Dear colleague,

When a cluster solver replaces the equations for individual void sizes by the Fokker-Planck equation obtained from second-order truncation, the equilibrium size distribution acquires a slope error per vacancy, which for small |x| is about x³/12, where x = ln(b/a). The six problems below derive this error, add it up over a range of sizes, and apply it to voids in silicon.

Conventions. A void of size n contains n vacancies, and f_n is the concentration of such voids. Each void captures single vacancies at rate b and emits them at rate a, both in events per unit time. Sizes change by these two processes alone. On the window of sizes considered, a and b are positive and independent of n and of time. The log slope is the change of ln f per added vacancy. A prime denotes a derivative with respect to n.

PROBLEM 1. The exact slope

A window of sizes is closed at both ends, so that no void enters or leaves it. Find the steady distribution.

Solution. The net flux from size n to size n + 1 is

J_n = b f_n − a f_(n+1).

Inside the window, df_n/dt = J_(n−1) − J_n. In the steady state all fluxes are therefore equal, and the closed ends make them zero. Hence

f_(n+1)/f_n = b/a,
ln f_(n+1) − ln f_n = ln(b/a) = x.

The distribution rises with size if b > a and falls if b < a.

PROBLEM 2. The slope after truncation

Treat n as continuous, expand the size equation to second order (the Kramers-Moyal truncation), and find the zero-flux slope again.

Solution. Written out, the size equation is

∂f/∂t = b f(n−1) + a f(n+1) − (a + b) f(n).

The two shifted terms are

f(n−1) = f − f′ + f″/2 − …
f(n+1) = f + f′ + f″/2 + …

Keeping derivatives up to the second gives

∂f/∂t = −(b − a) f′ + [(a + b)/2] f″.

This has the form ∂f/∂t = −∂J/∂n with

J = (b − a) f − [(a + b)/2] f′,

where the constant of integration is zero because there is no flux without voids. Setting J = 0 gives the truncated slope

s = f′/f = 2(b − a)/(b + a).

Divide numerator and denominator by a and insert b/a = eˣ:

s = 2(eˣ − 1)/(eˣ + 1) = 2 tanh(x/2).

Since |tanh| < 1, the truncated slope stays between −2 and 2, whereas x grows without bound as b/a does. Under strong supersaturation the truncated equation therefore cannot reproduce the equilibrium distribution.

The truncated slope stays close to the exact one near x = 0, then bends away and levels off towards 2 or −2, while the exact slope continues in a straight line. Both are plotted per vacancy against x = ln(b/a), and the vertical gap between them is the slope error.

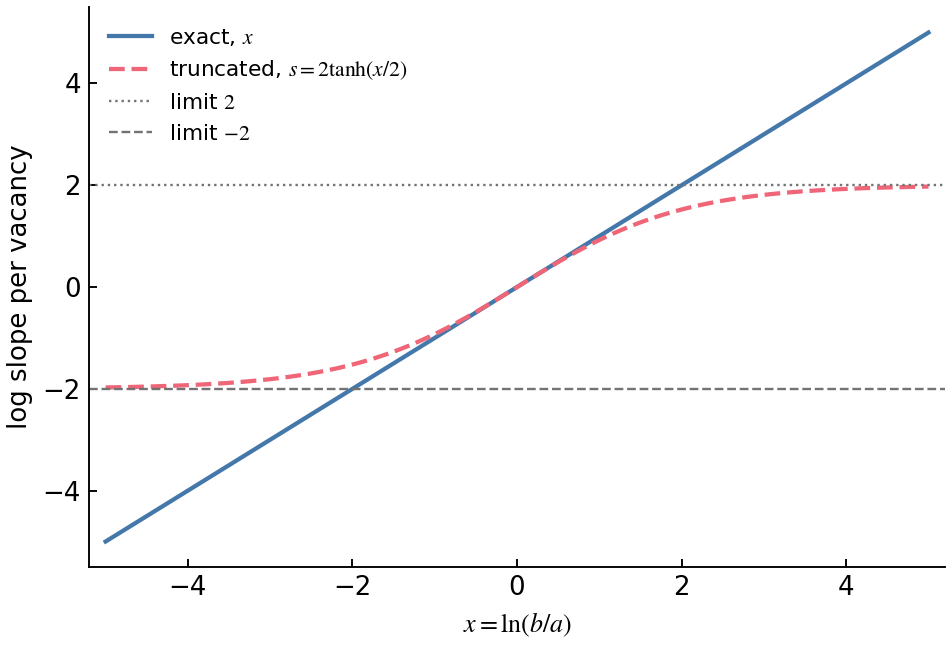

PROBLEM 3. The size and sign of the error

Define δ = x − s. Show that for x > 0

x³/12 − x⁵/120 < δ < x³/12.

Solution. Differentiate δ = x − 2 tanh(x/2):

dδ/dx = 1 − sech²(x/2) = tanh²(x/2), with δ = 0 at x = 0.

Put y = x/2 > 0. Because tanh y < y, the derivative is smaller than x²/4. Integration from 0 to x gives the upper bound x³/12.

For the lower bound, the derivative of tanh y is 1 − tanh² y, which exceeds 1 − y². Integrating, tanh y > y − y³/3. As long as y² ≤ 3 the right side is not negative, so both sides may be squared:

tanh² y > y² − 2y⁴/3 + y⁶/9 > y² − 2y⁴/3.

For y² > 3 the last expression is negative, and the inequality between the first and last members still holds. With y = x/2 it reads tanh²(x/2) > x²/4 − x⁴/24, and integration gives the lower bound.

Dividing the bounds by x³ shows that δ/x³ tends to 1/12 as x tends to 0. The relative slope error δ/x correspondingly approaches x²/12. Both x and s change sign when a and b are exchanged, so δ does too. The truncated distribution is thus too flat in either direction: it rises too slowly for b > a and falls too slowly for b < a.

PROBLEM 4. Accumulation over a window

Both distributions are matched at size n₀. By what factor do they differ at size n₀ + N?

Solution. The exact distribution has grown by the factor exp(Nx), the truncated one by exp(Ns). Their ratio is

f_truncated/f_exact = exp(−Nδ).

A small error per vacancy becomes a multiplicative error that grows exponentially with the width of the window. For b > a, the truncated concentration falls short by the fraction 1 − exp(−Nδ). This shortfall reaches a chosen fraction p when

N = −ln(1 − p)/δ.

The factor belongs to the continuous truncated equation solved exactly, so refining the size grid does not remove it.

PROBLEM 5. Can a different diffusion coefficient repair it?

Take b ≠ a and a flux J = V f − D f′ with constant V and D. Can these two coefficients give the correct mean growth, the correct spreading and the correct equilibrium slope together?

Solution. For the first two quantities, consider a normalised distribution far from the ends of the window, so that boundary terms vanish. A capture changes n² by 2n + 1, and an emission changes it by −2n + 1. Angle brackets denote averages over the distribution. The size equation then gives

d⟨n⟩/dt = b − a,
d⟨n²⟩/dt = 2(b − a)⟨n⟩ + a + b.

Subtracting d⟨n⟩²/dt = 2(b − a)⟨n⟩ leaves a variance that grows at the rate a + b. In the continuous equation, integration by parts gives the mean growth rate V and the variance growth rate 2D. Matching both requires

V = b − a, D = (a + b)/2.

These are the coefficients of Problem 2, and their zero-flux slope V/D is s, not x. Two coefficients cannot meet all three conditions.

If the equilibrium slope has priority, keep V = b − a and choose

D* = (b − a)/ln(b/a).

Then V/D* = x. This D* is the logarithmic mean of a and b, while the truncation uses their arithmetic mean. The price follows from

D*/D = 2(b − a)/[(a + b)x] = s/x.

The variance now grows too slowly by the fraction 1 − s/x = δ/x. The relative error has moved from the equilibrium slope to the spreading rate.

PROBLEM 6. Voids in silicon

Consider a model of voids in silicon at 1100 °C with an assumed rate ratio b/a = 1.2, constant over a window of N = 100 added vacancies. Find the slope error, its equivalent in energy, and the error across the window. At what width does the shortfall first exceed 10 %?

Solution. The two slopes per vacancy are

exact: x = ln(b/a) = 0.18232
truncated: s = 2 tanh(x/2) = 0.18182

Their difference is δ = 5.034 × 10⁻⁴, and the estimate x³/12 gives 5.050 × 10⁻⁴. The relative slope error δ/x is 0.276 %.

To express this as an energy, define an effective free energy G_n = −k_B T ln f_n, up to a constant independent of n. Each added vacancy lowers G by k_B T x = 21.6 meV in the exact distribution. The truncation makes this lowering too small by k_B T δ = 0.0596 meV. The temperature enters through this conversion; at fixed b/a the slopes themselves do not depend on it.

Across the window the concentration rises by these factors:

exact: exp(Nx) = 8.28 × 10⁷
truncated: exp(Ns) = 7.88 × 10⁷

The truncated concentration at the upper end is therefore too low by 4.91 %. From Problem 4, the shortfall first exceeds 10 % at N = 210 added vacancies.

If you use D* instead, the equilibrium distribution of this model is exact at every size in the window, and the variance of a growing void population increases too slowly by 0.276 %. For a calculation that must end in the correct equilibrium, choose D*; for one that must follow the early spreading of sizes, keep D = (a + b)/2.